Question: Why does a long dislocation advance as the square root of the kink-pair nucleation rate?

I am modelling a dislocation segment about a micrometre long in a silicon foil. Kink pairs nucleate at rate J per unit length of line. Each kink then runs along the line at speed v_k until it meets a kink of the opposite sign and both vanish. For a long line I have been given

v = h √(2 J v_k),

where h is the distance the line moves forward when a kink passes. I have also been told that if J has activation energy 2F_k + W_m and v_k has W_m, then v has F_k + W_m.

Where do the square root and the factor 2 come from? Does the formula depend on treating the kinks as uncorrelated? And may I use it for my short segment?

Answer

The formula follows from a balance of kink creation and annihilation, which does treat the kinks as uncorrelated. It also follows from a space-time argument that makes no such assumption. For a short segment the formula is an upper bound, and the last section gives the correction.

MODEL AND NOTATION

The line lies along x and moves forward in its glide plane. Its position at x is h n(x,t), where n is an integer, and it starts straight with n = 0.

• Nucleation events are independent of each other and of the line's shape. Their mean number is J per unit length and unit time, so J has the unit 1/(m s).
• An event at x raises n by one at that point. The two kinks so formed move apart, each at speed v_k > 0 relative to the crystal.
• Kinks of opposite sign annihilate when they meet. Two terraces of equal height then become one.
• Pairs that would move the line backward are left out, and so is the size of a newly formed pair.

"Right-movers" and "left-movers" are the two signs of kink. J and v_k are constant in space and time.

FIRST DERIVATION: KINK BALANCE

Let ρ be the number of right-movers per unit length. Kinks are created and destroyed in pairs, so on an infinite line that starts straight the density of left-movers is also ρ.

Step 1: advance per kink. A kink that travels a distance dx carries the line forward by h over that distance, so it sweeps the area h dx. In a time dt the 2ρ kinks on a unit length sweep the area 2ρ h v_k dt. The mean speed of the line is this area per length and time:

v = 2 h v_k ρ.   (1)

Step 2: annihilation rate. Seen from a right-mover, left-movers approach at the relative speed 2v_k. If the positions of the two species are uncorrelated, a right-mover meets left-movers at the rate 2v_k ρ. Annihilations per unit length and time then number 2v_k ρ². Each removes one right-mover, and each nucleation event adds one:

dρ/dt = J − 2 v_k ρ².   (2)

Step 3: solution. With ρ = 0 at t = 0, equation (2) gives

ρ(t) = √(J/(2v_k)) · tanh(√(2 J v_k) t).

Differentiation confirms it: the left side becomes J(1 − tanh²), and so does the right side. As t grows, tanh tends to 1 and the density tends to

ρ = √(J/(2v_k)).   (3)

Step 4: speed. Inserting (3) into (1),

v = 2 h v_k √(J/(2v_k)) = h √(2 J v_k).   (4)

The square root arises because annihilation needs two kinks. Four times the nucleation rate doubles the kink density, and each kink then lives half as long. The mean lifetime is the density divided by the creation rate, τ = ρ/J = 1/√(2 J v_k). Hence v τ = h: the line advances by one step h per mean kink lifetime.

SECOND DERIVATION: CHAINS OF EVENTS IN SPACE-TIME

This route uses no kink density and no collision rate. It counts how many nucleation events can be stacked on top of one another.

Step 1: growth rule. Between events, terraces spread sideways at speed v_k. After a short time δ without events,

n(x, t+δ) = largest n(y, t) with |y − x| ≤ v_k δ.   (5)

The rule includes annihilation, since two spreading terraces of equal height merge into one at that same height. At an event, n rises by one at the point of the event.

Step 2: n is the length of a chain. Say that a point A = (x_A, t_A) precedes B = (x_B, t_B) if |x_B − x_A| ≤ v_k (t_B − t_A). A terrace born at A has then reached x_B by the time t_B. A chain is a sequence of events in which each precedes the next. Let M(x,t) be the largest number of events in a chain whose last event precedes (x,t).

M obeys the same rules as n:

• It starts at zero.
• In an interval δ without events, an event precedes (x, t+δ) if and only if it precedes some (y,t) with |y − x| ≤ v_k δ. This is rule (5) for M.
• A new event can be added to the end of the longest chain that reaches it, so M rises by one there.

A finite region of space-time contains finitely many events, so going through them in order of time gives n(x,t) = M(x,t).

Step 3: chains are increasing sequences. Introduce

p = v_k t + x,   q = v_k t − x.

A precedes B exactly when p_A ≤ p_B and q_A ≤ q_B. The events that lie after a start point and before an end point fill a diamond in the (x,t) plane, which is a rectangle in the (p,q) plane. Number the N events in it by increasing p and read off the order of their q values. Because the events are independent and uniformly spread, this order is a uniformly random permutation. A chain is an increasing subsequence of it.

The theorem of Vershik and Kerov and of Logan and Shepp now applies. For a uniformly random permutation of N objects, the length of the longest increasing subsequence divided by √N tends to 2 in probability as N → ∞. For a diamond of area A in the (x,t) plane, N/(J A) tends to 1 as A grows. The longest chain in the diamond therefore approaches 2√(J A), in the sense that their ratio tends to 1.

Step 4: area of the diamond. Let the start point be (x₀, 0) and the end point (0, t). Then p runs from x₀ to v_k t, and q runs from −x₀ to v_k t. Since dp dq = 2v_k dx dt,

A = (v_k t − x₀)(v_k t + x₀)/(2v_k) = (v_k² t² − x₀²)/(2v_k).   (6)

Step 5: lower bound. Chains in the diamond with x₀ = 0 are among those allowed, and its area is v_k t²/2. In the limit of long times,

n(0,t)/t ≥ (2/t) √(J v_k t²/2) = √(2 J v_k).

Step 6: upper bound. A chain may begin at any x with |x| ≤ v_k t, so all starting places have to be covered.

Choose ε > 0 with 1/ε an integer, and divide this range into 1/ε pieces of width 2ε v_k t. If the first event of a chain lies in the piece with centre x_c, its distance from x_c is at most ε v_k t. The point (x_c, −εt) therefore precedes it, and the whole chain lies in the diamond from (x_c, −εt) to (0, t).

Fill the added strip −εt < t′ < 0 with fictitious events of the same density J. This cannot shorten the longest chain. By (6), with the duration (1+ε)t, the area of each diamond is at most (1+ε)² v_k t²/2. The number of diamonds stays fixed as t grows, so the theorem bounds them all together:

n(0,t)/t ≤ (1+ε) √(2 J v_k)   in the limit of long times.

Since ε can be as small as we like, the two bounds meet. The point x = 0 was arbitrary, so n/t tends to √(2 J v_k) at every fixed x, and multiplying by h gives

v = h √(2 J v_k).

ACTIVATION ENERGY

Write

J = J₀ exp[−(2F_k + W_m)/(k_B T)],   v_k = v₀ exp[−W_m/(k_B T)],

with J₀, v₀ and h independent of temperature. The activation energy of v is defined as Q = −d ln v / d(1/(k_B T)). The square root halves the sum of the two energies:

Q = ½ [(2F_k + W_m) + W_m] = F_k + W_m.

One kink energy F_k appears, although a pair costs two. The full migration energy W_m remains because it enters both J and v_k.

WHAT EACH ROUTE ASSUMES

Both routes share the model stated at the top: constant J, one constant speed for both signs of kink, independent nucleation events, annihilation at contact, no backward pairs, and an infinite line. The step from v to Q adds Arrhenius laws with prefactors independent of temperature.

The first route also assumes that right-movers and left-movers are uncorrelated at contact. This enters in the term 2v_k ρ².

The second route replaces that assumption by the theorem on increasing subsequences. Its conditions are met because the events are independent and uniformly spread, and because the number of events in the diamond grows without limit as t → ∞.

The second route also supports the first. Equation (1) follows from geometry alone, so the speed found from chains fixes the long-time mean density at ρ = √(J/(2v_k)). In a steady state, annihilation must balance J, so the density of opposite pairs at contact must be J/(2v_k). That equals ρ², which is the value the first route assumed.

YOUR MICROMETRE SEGMENT

Let the segment have length L. Kinks that reach an end leave there, none enter, and the ends move along with the line. Two bounds hold without any assumption about correlations:

• One pair sweeps at most the length L, so v ≤ h J L.
• The chains on the segment are also chains on an infinite line with further events added outside it, so v ≤ h √(2 J v_k).

The two bounds are equal at the length

L_c = √(2v_k/J).

For the behaviour between the limits, I extend the first route and again assume uncorrelated kinks. Let r(x) and l(x) be the steady densities of right-movers and left-movers. Then

v_k dr/dx = J − 2v_k r l,   −v_k dl/dx = J − 2v_k r l,

with r = 0 at x = 0 and l = 0 at x = L.

Subtracting the equations shows that s = r + l is constant along the segment, and v = h v_k s. The difference d = r − l obeys

dd/dx = 2J/v_k − s² + d²,   d(0) = −s,   d(L) = s.

If 2J/v_k − s² were zero or negative, d would start at −s and could never become positive. So set 2J/v_k − s² = k² with k > 0. The solution is d = k tan[k(x − L/2)], and the end conditions give s = k tan θ with θ = kL/2. Since s² + k² = 2J/v_k, it follows that

v = h √(2 J v_k) sin θ,   where θ = (L/L_c) cos θ and 0 < θ < π/2.   (7)

For L ≫ L_c, θ tends to π/2 and the long-line formula returns. For L ≪ L_c, θ tends to L/L_c and v tends to h J L, whose activation energy is 2F_k + W_m. In between, L/L_c varies with temperature as exp[−F_k/(k_B T)], and differentiating (7) at fixed L gives

Q = F_k + W_m + F_k · θ cot θ/(1 + θ tan θ).   (8)

Here is a numerical case at 1000 K with L = 1000 nm. All the material parameters are assumed, so the results belong to this model and are not measured properties of silicon:

h = 0.3 nm (assumed)
F_k = 0.7 eV (assumed)
W_m = 1.2 eV (assumed)
J₀ = 10²⁰ 1/(m s) (assumed)
v₀ = 100 m/s (assumed)

They give J = 7.88 × 10⁶ 1/(m s), v_k = 8.96 × 10⁻⁵ m/s and L_c = 4.77 µm. The segment is shorter than L_c, so h J L is the lower of the two bounds:

Long-line formula: 11.3 nm/s
Length-limited formula h J L: 2.36 nm/s
Equation (7): 2.30 nm/s

For this segment the long-line formula is too high by a factor of 4.90 compared with (7). The same parameters with longer segments show the change of regime:

L = 1 µm: v = 2.30 nm/s, Q = 2.56 eV
L = 10 µm: v = 9.77 nm/s, Q = 2.05 eV
L = 100 µm: v = 11.2 nm/s, Q = 1.90 eV

The plot below shows the speed from (7) and its two upper bounds against segment length, with T = 1000 K and the assumed material parameters held fixed. The speed follows h J L for short segments and levels off at the long-line value for long ones. The bounds cross at L_c = 4.77 µm, and around this length (7) lies visibly below both.

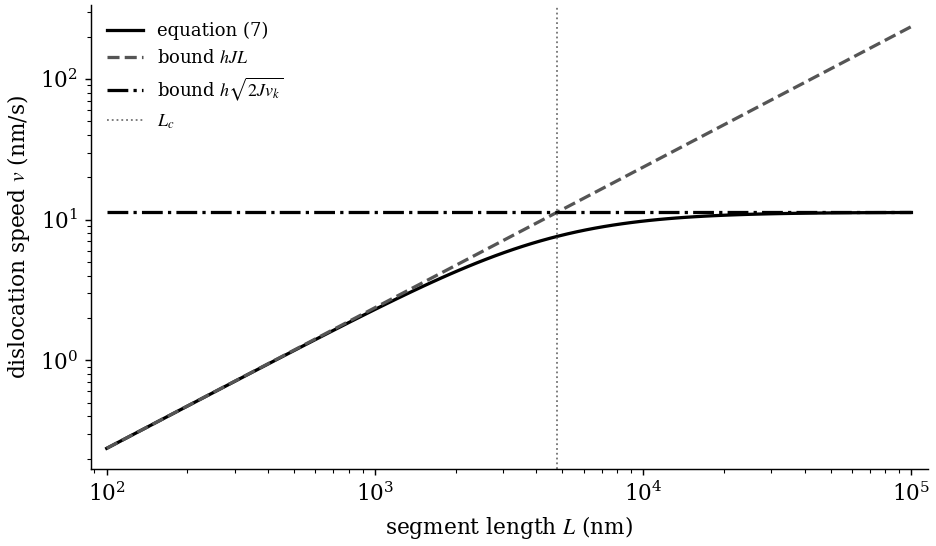

The limiting activation energies are 2.60 eV for a short segment and 1.90 eV for a long one. For your segment, then, use (7) for the speed and (8) for the activation energy. If you read the slope of its Arrhenius plot as F_k + W_m, you would overestimate that sum by 0.662 eV in this model.